Lateral overgrowth, recess and gap closure in area-selective deposition

RESULT

An Al₂O₃ film grows from SiO₂ pads on both sides of a Cu line on which no film nucleates. The SiO₂ surface lies a depth d ≥ 0 below the top of the Cu line, the line has width g, and h is the film thickness measured on the flat pad. If the film grows equally in all directions, then:

(a) For h ≤ d the film stays in the recess and covers none of the width of the Cu top.

(b) For d < h ≤ d + g/2 the film extends over each edge of the Cu line by

u = h − d.

Its surface above the Cu is a circular arc of radius u centred on the upper edge of the line. As long as u < g/2, a Cu strip of width g − 2u stays open.

(c) The films from the two sides meet at the thickness

h_c = d + g/2,

at the middle of the Cu top. No void is enclosed.

(d) For h ≥ h_c the two films join in a seam above the middle of the line. The height of the seam above the Cu top is

s = √[(h − d)² − g²/4].

For a pad flush with the Cu, d = 0, this becomes s = √(h² − g²/4).

PREMISES AND CONVENTIONS

Geometry. The lines are straight, parallel and infinitely long, so a cross-section describes the structure. The coordinate x runs across the lines and z runs upward. The top of one Cu line is the segment 0 < x < g at z = 0. Its sidewalls are vertical and stand at x = 0 and x = g. The SiO₂ pads adjoin the line on the left and on the right; their surfaces lie at z = −d and have a nonzero width. The space above pads and lines is called the free space. It includes its boundary, so a path in it may run along a Cu wall.

Selectivity. Film starts on SiO₂ and on existing film. It does not start on the top or the sidewalls of the Cu. Film that has started elsewhere may spread over the Cu.

Isotropic growth. When the thickness increases by δ, the film gains every point that can be reached from the exposed growing surface by a path of length at most δ through the space still free. The same δ applies at every exposed place. On a flat pad the rule gives a layer of thickness δ, so the increments add up to h.

Shape. The film neither shrinks nor flows after deposition, and the solids beneath it keep their shape.

PROOF

Step 1. The distance from the growing pads

Let D(P) be the length of the shortest path through the original free space from any SiO₂ pad surface to the point P.

Take first a point above a pad, at height z ≥ −d. Every path from a pad begins at height −d and must rise by z + d, so its length is at least z + d. The vertical path from the pad below P has exactly this length. Therefore

D = d + z above a pad.

Now take a point P = (x, z) above the Cu, with 0 < x < g and z ≥ 0. Consider a path that starts on a pad to the left of the line. It must first reach the level z = 0 at some point M = (−m, 0) with m ≥ 0, because the Cu blocks any passage below that level. The part of the path before M rises by d and has a length of at least d. The part after M is at least as long as the straight distance from M to P. Hence

path length ≥ d + √[(x + m)² + z²] ≥ d + √(x² + z²).

The second inequality holds because x and m are not negative. Both bounds are attained by the path that climbs the sidewall to the edge (0, 0) and then runs straight to P. This straight part stays at z ≥ 0 and is therefore in the free space.

For a start on the right, reflection about x = g/2 replaces x by g − x. With

r₁ = √(x² + z²) and r₂ = √[(g − x)² + z²],

the distance is

D = d + min(r₁, r₂) above the Cu.

The recess thus enters as an added length d: the film must climb the sidewall before it can turn over the edge.

Step 2. The film consists of the points with D ≤ h

Call F(h) the set of points with D ≤ h. At h = 0 this set is the bare pad surface, from which growth starts. Suppose that the film fills F(h) at some thickness h, and let the thickness grow by δ.

A point newly gained by the film is joined to a point Q of F(h) by a path of length at most δ. A shortest path from a pad to Q, followed by this path, has a length of at most h + δ. The new point therefore belongs to F(h + δ).

Conversely, let P have h < D(P) ≤ h + δ. Follow a shortest path from a pad to P, and let Q be the point reached after the length h. Along a shortest path, D equals the length travelled, since a shorter way to an intermediate point would also shorten the way to P. Thus D(Q) = h, and Q lies on the exposed film surface. The rest of the path has D > h and so lies in the space still free; its length is D(P) − h ≤ δ. The film gains P.

The film of thickness h + δ is therefore F(h + δ). By repetition, the film after any sequence of increments with sum h is F(h). The division of h into cycles does not change the final shape.

Step 3. Filling of the recess and overhang

Above a pad, D ≤ h means z ≤ h − d. The film top is flat there and lies at the height h − d relative to the Cu top. For h < d this height is negative, and a recess of depth d − h remains.

Above the Cu, D ≤ h means min(r₁, r₂) ≤ h − d. For h < d no point satisfies this condition. For h = d it would require r₁ = 0 or r₂ = 0, which holds at the edges and nowhere between them. This proves (a).

For h > d put u = h − d. The film from the left fills the points with r₁ ≤ u, that is

x² + z² ≤ u².

Its boundary is an arc of radius u about the edge (0, 0). For u ≤ g/2 the film on the Cu top, where z = 0, reaches x = u, so the overhang is u = h − d. At x = 0 the arc has the height u and a horizontal tangent, and it joins the flat film top over the pad without a step or a kink.

For u ≤ g/2 the film from the right covers an equal length u of the Cu top. While 2u < g, the open width is

b = g − 2u = g − 2(h − d).

This proves (b). If a clear width b with 0 < b < g must remain, the thickness may not exceed

h = d + (g − b)/2.

Step 4. Closure of the gap

The two films have a point in common above the Cu if r₁ ≤ u and r₂ ≤ u hold there together. The edges are a distance g apart, so the triangle inequality gives

g ≤ r₁ + r₂ ≤ 2u.

Contact therefore requires u ≥ g/2. At u = g/2 both inequalities must be equalities. The common point then lies on the straight segment between the edges and is equally far from both, which makes it the point (g/2, 0). The films first meet there, at

h_c = d + g/2.

To show that no void is enclosed, let ξ = min(x, g − x) be the horizontal distance to the nearer edge. Then min(r₁, r₂) = √(ξ² + z²), and ξ ≤ g/2. For u ≥ g/2 the film above a given x fills all heights from zero to

Z(x) = √(u² − ξ²).

Each vertical column is filled without interruption from the Cu top to the film surface. This proves (c).

Step 5. Height of the seam

For u ≥ g/2, Z(x) is smallest where ξ is largest, at x = g/2. The seam lies there, and its height is

s = Z(g/2) = √(u² − g²/4) = √[(h − d)² − g²/4].

This proves (d). Setting d = 0 gives the formula for flush pads.

The thickness added after closure, v = h − h_c, gives a second form. Since u = g/2 + v,

s² = (g/2 + v)² − g²/4 = v(g + v).

The seam height is zero at v = 0, as it must be at first contact.

CONSEQUENCES

Speed of the seam. For h > h_c, differentiation of s² = u² − g²/4 with respect to h gives 2s ds/dh = 2u, because du/dh = 1. Hence

ds/dh = u/s > 1.

The seam rises faster than the flat film top, whose height u rises at the rate 1.

Opening angle of the groove. At the seam the left arc has the slope dz/dx = −x/z = −g/(2s), and the right arc has the opposite slope. Each surface makes an angle β with the vertical, where

tan β = 2s/g.

The groove has the full opening angle 2β on the vapour side. Since s² + g²/4 = u², it follows that sin β = s/u, and therefore ds/dh = 1/sin β. This is the speed at which the intersection of two flat surfaces moves if each advances at unit speed along its normal and makes the angle β with the vertical.

Depth of the groove. Measured from the flat film top over the pads, the seam lies at the depth

q = u − s = (u² − s²)/(u + s) = g²/[4(u + s)].

At closure q = g/2. Afterwards u and s both increase, so q decreases, and it tends to zero as h increases without bound.

Thickness for a required groove depth. Let 0 < q ≤ g/2. Substitution of s = u − q into s² = u² − g²/4 gives

u² − 2uq + q² = u² − g²/4,

and therefore

u = q/2 + g²/(8q), h = d + q/2 + g²/(8q).

This solution gives u − q = g²/(8q) − q/2 ≥ 0, so s has the required sign.

Cycle count. If each cycle adds the same thickness G from the first cycle onward, then h = NG after N cycles. The gap is closed after the smallest integer N that satisfies NG ≥ d + g/2.

NUMERICAL ILLUSTRATION

Consider a model of Al₂O₃ overgrowth from SiO₂ onto Cu lines. The Cu lines are g = 24 nm wide, and the SiO₂ between them is recessed by d = 4 nm. The growth per cycle is assumed to be G = 0.11 nm, constant from the first cycle. The results below belong to this model.

After 100 cycles the film thickness is h = 11 nm. The overhang at each edge is

u = h − d = 7 nm,

and the open Cu width is g − 2u = 10 nm.

The films meet at

h_c = d + g/2 = 16 nm.

The first whole cycle at which this thickness is reached is number 146.

After 200 cycles the thickness is h = 22 nm and u = 18 nm. The seam then stands at

s = √(u² − g²/4) = 13.4 nm

above the Cu top. The groove is q = u − s = 4.58 nm deep, and its full opening angle is 2β = 96.4 degrees.

How does the film surface change as the gap closes? The left half of the cross-section, up to the middle of the line at x = g/2, is plotted for h = 11 nm, h = h_c = 16 nm and h = 22 nm, with g = 24 nm and d = 4 nm held fixed; the right half is its mirror image. The thinnest film leaves the middle of the Cu bare, at h_c the arc comes down to the Cu top exactly at the middle, and in the thickest film it ends there at the height s of the seam, below the flat film top over the pad.

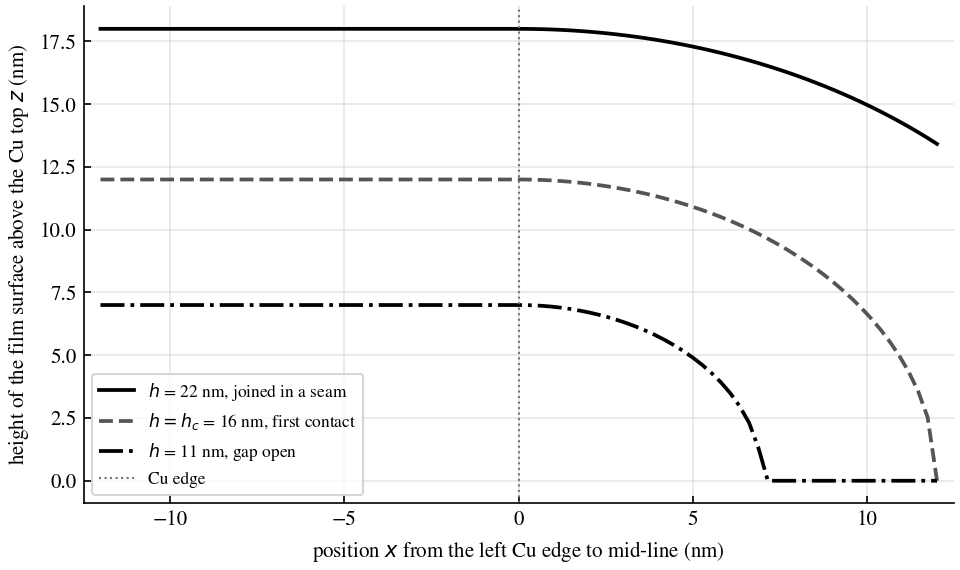

If the groove may be at most 2 nm deep, the required thickness is

h = d + q/2 + g²/(8q) = 41 nm,

which is reached at cycle 373.